\section*{Activation volume from the pressure dependence of diffusivity}

\subsection*{General statement}

Let the diffusivity of a cubic crystal with lattice constant $a$ be
\begin{equation}
D = g\,a^2\nu\,e^{-G/kT}, \label{eq:D}
\end{equation}
where $g$ is a pressure-independent number, $\nu$ the attempt frequency and $G$ the Gibbs energy of activation. Derivatives are taken at constant temperature $T$, and the pressure $p$ is positive in compression. With $v\propto a^3$ the volume per atom, the activation volume, compressibility and Gr\"uneisen parameter are
\begin{equation}
V=\frac{\partial G}{\partial p},\qquad
K=-\frac{\partial\ln v}{\partial p},\qquad
\gamma=-\frac{\partial\ln\nu}{\partial\ln v}.
\end{equation}
Hence $\partial\ln a/\partial p=-K/3$ and $\partial\ln\nu/\partial p=\gamma K$. Differentiating the logarithm of \eqref{eq:D} gives
\begin{equation}
V=V_{\rm app}+kTK\left(\gamma-\frac23\right),\qquad
V_{\rm app}\equiv-kT\frac{\partial\ln D}{\partial p}. \label{eq:V}
\end{equation}

\subsection*{A model with two coordinates}

Assume self-diffusion by dilute vacancies on a diamond lattice, with equilibrium site fraction $c=e^{-(E_f+pV_f)/kT}$ and constant formation energy $E_f$ and volume $V_f$. An atom of mass $m$ moves a distance $sd$ along a bond of length $d=\sqrt3\,a/4$, from its site ($s=0$) to a vacancy ($s=1$). The surrounding cell has volume $u$, unstrained volume $u_0$ and energy
\begin{equation}
U=\frac{B}{2u_0}\left(u-u_0-w\sin^2\pi s\right)^2+E\sin^2\pi s,
\end{equation}
with positive constants $B$, $E$, $w$ and $0\le p<B$. Minimising $U+pu$ over $u$ gives
\begin{equation}
\bar u(s)=u_0\left(1-\frac pB\right)+w\sin^2\pi s,\qquad
G(s)=G(0)+(E+pw)\sin^2\pi s.
\end{equation}
The stiffness $B/u_0$ is independent of $s$, so Gaussian fluctuations of $u$ leave the barrier $G_m=E+pw$ unchanged. The cell at the saddle, $s=1/2$, is larger by $w$ than at the site. Creating a vacancy and bringing the atom to the saddle thus adds the volume $V_f+w$.

Let the lattice follow $a^3\propto\bar u(0)$, and let the jump rate be that of classical harmonic transition-state theory, $\Gamma=\nu e^{-G_m/kT}$. The curvature of $G(s)$ at $s=0$ fixes $\nu$, so
\begin{equation}
\nu=\frac1d\sqrt{\frac{G_m}{2m}},\qquad
K=\frac1{B-p},\qquad
\gamma=\frac13+\frac{w(B-p)}{2(E+pw)}. \label{eq:par}
\end{equation}
With four neighbours and a geometric correlation factor $f$, the tracer diffusivity is $D=4fc\Gamma d^2/6$. This is \eqref{eq:D} with $g=f/8$ and $G=E_f+pV_f+G_m$. Therefore
\begin{equation}
\frac{D(p)}{D(0)}=\left(1-\frac pB\right)^{1/3}\left(1+\frac{pw}{E}\right)^{1/2}e^{-p(V_f+w)/kT},
\end{equation}
\begin{equation}
V_{\rm app}=V_f+w+\frac{kT}{3(B-p)}-\frac{kTw}{2(E+pw)}. \label{eq:app}
\end{equation}
The correction in the general statement, evaluated from \eqref{eq:par}, is
\begin{equation}
\Delta\equiv kTK\left(\gamma-\frac23\right)=\frac{kTw}{2(E+pw)}-\frac{kT}{3(B-p)}.
\end{equation}
It cancels the last two terms of \eqref{eq:app}, so \eqref{eq:V} returns the geometric volume $V_f+w$ throughout $0\le p<B$.

\subsection*{Numbers for a germanium model}

Take $T=900$ K, $m=72.6$ amu and the compiled bulk modulus of germanium, $B=75.8$ GPa (Toher 2017, mostly room-temperature data), assumed to hold at $T$. The assumed model parameters are $a=0.57$ nm at zero pressure, $E=0.7$ eV, $w=2$~\AA$^3$ and $V_f=8$~\AA$^3$. At $p=0$ they give $\nu=2.76$ THz and $kTK=0.164$~\AA$^3$.

\begin{center}
\begin{tabular}{cccccc}
$p$ (GPa) & $D(p)/D(0)$ & $\gamma$ & $V_{\rm app}$ (\AA$^3$) & $\Delta$ (\AA$^3$) & $V_{\rm app}+\Delta$ (\AA$^3$)\\
\hline
0 & 1 & 1.009 & 9.944 & 0.056 & 10.000\\
2 & 0.2017 & 0.969 & 9.949 & 0.051 & 10.000\\
4 & 0.0407 & 0.931 & 9.954 & 0.046 & 10.000
\end{tabular}
\end{center}

In each row $\gamma>2/3$: the rise of $\nu$ outweighs the fall of $a^2$, and the uncorrected slope underestimates the model's $V$, by 0.56\% at $p=0$. Finally, \eqref{eq:app} gives
\begin{equation}
\frac{\partial V_{\rm app}}{\partial p}=\frac{kT}{3(B-p)^2}+\frac{kTw^2}{2(E+pw)^2}>0,
\end{equation}
so the model's $\ln D$ bends downward with pressure although its activation volume is constant.

The uncorrected $V_{\rm app}$ is compared with the corrected $V_{\rm app}+\Delta$ in the figure, for $T=900$ K and the parameters above, with the model continued formally well beyond the pressures of the table. The corrected volume stays at $V_f+w=10$~\AA$^3$, while $V_{\rm app}$ starts 0.056~\AA$^3$ lower and rises with $p$. The two cross at $p=23$ GPa, where $\gamma=2/3$ and $\Delta$ vanishes; at higher pressure the uncorrected slope overestimates the model's $V$.

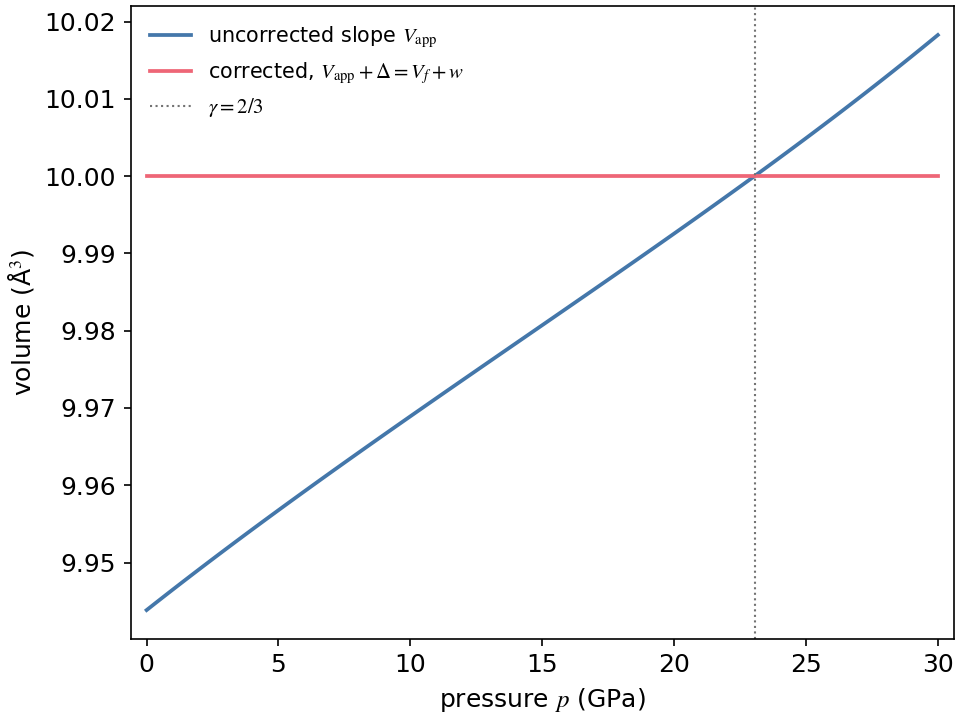

